Oxide-type growth follows $x^2 + Ax = B(t+\tau)$, with thickness $x$, time $t$ and time offset $\tau$. If $\tau$ is fitted too, $B$ comes only from the curvature of the data, which is faint over a narrow thickness range. Three remedies compete here: move the thickest of 11 points to 370 nm, measure every thickness 16 times, or take $\tau$ from elsewhere, so that growth rate and absolute time also help to fix $B$. The map shows which gives the smallest linearised error of $B$, for model values $A = 100$ nm, $B = 10000$ nm²/h and independent thickness errors of 0.5 nm.

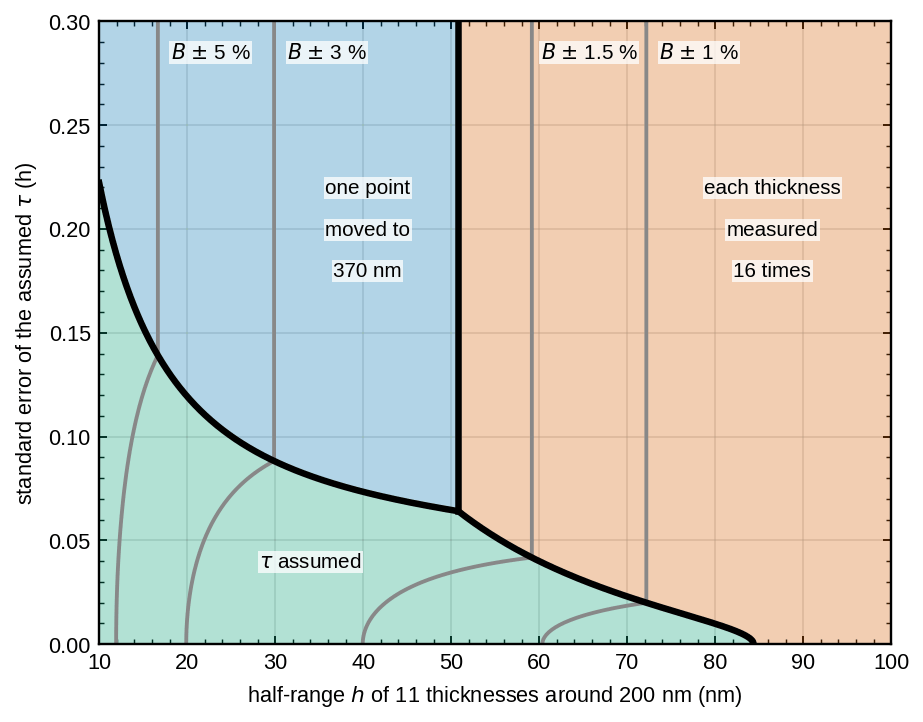

The horizontal axis is the half-range $h$ of the thicknesses around 200 nm, from 10 to 100 nm. The vertical axis is the standard error of the assumed $\tau$, from 0 to 0.30 h. Blue, upper left, marks the moved point; orange, right, marks repetition; green, along the bottom, marks assumed $\tau$. A black vertical line near 51 nm parts blue from orange. Green's black upper edge falls from 0.22 h at the left, through the point where all three regions meet, to zero near 84 nm.

Grey lines of equal error in $B$ run vertically through blue and orange, at about 17 nm (5 %), 30 nm (3 %), 59 nm (1.5 %) and 72 nm (1 %). In green they bend left, reaching the bottom axis at about 12, 20, 40 and 60 nm.

To choose, enter the map at the error of your $\tau$ and go right. At 0.10 h the path crosses all three regions: assumed $\tau$ is best up to 25 nm, the moved point up to 51 nm, then repetition. At 0.05 h it passes beneath the meeting point, from green straight into orange near 56 nm: the moved point is never best.

Repetition wins at wide ranges because its error falls as $1/h^2$. With $\tau$ perfectly known, the grey lines' feet give only $1/h$; in blue, widening the range 1.8-fold gains a factor of 1.7.

Repetition, however, takes 176 measurements instead of 11; the distant point requires the same growth law out to 370 nm.